Electrons released at depth $z$ in an oxide film escape at angle $\theta$ from the normal with a probability proportional to $e^{-z/(\lambda\cos\theta)}$, so tilting the detector favours shallow oxide. Here are four invented films and their calculated signals, for straight electron paths and an attenuation length $\lambda=2.0$ nm throughout.

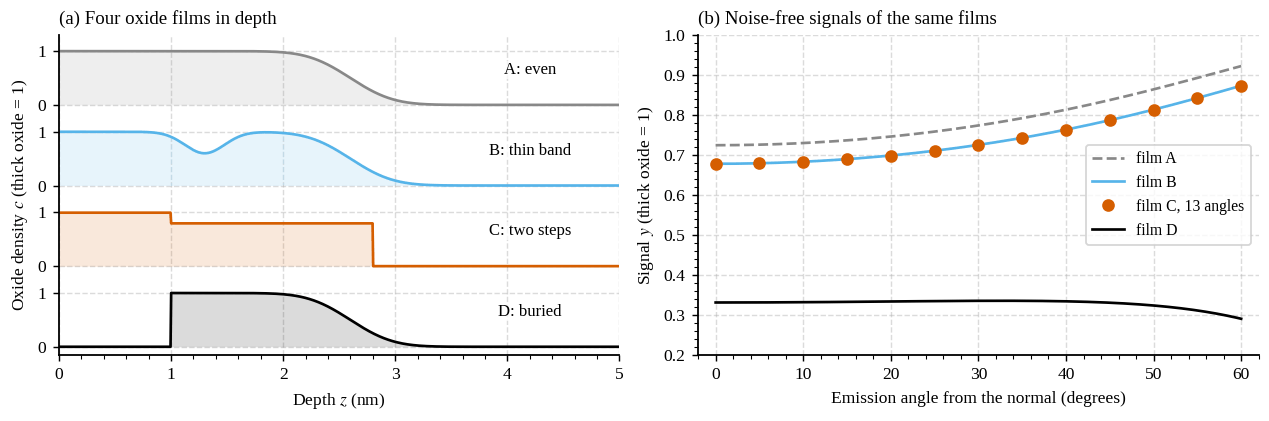

Start with A and B. They differ only by a thin band, partly depleted of oxide, and the gap between their curves in (b) shows that the band affects the signal.

Now add C. Its density only steps downward, with no dip anywhere. Compare its circles with the curve of B: would a signal like this entitle you to report a dip?

Film D adds the opposite case. Any profile whose density never rises with depth can be built by stacking films that all begin at the surface. One of thickness $b$ contributes in proportion to $1-e^{-b/(\lambda\cos\theta)}$, which grows with $\theta$. Follow the black curve from 40° to 60°. No such stack can do that, so within this model the oxide must become denser somewhere below the surface.

Data thus establish a feature only when every admissible profile *without* it fails to fit.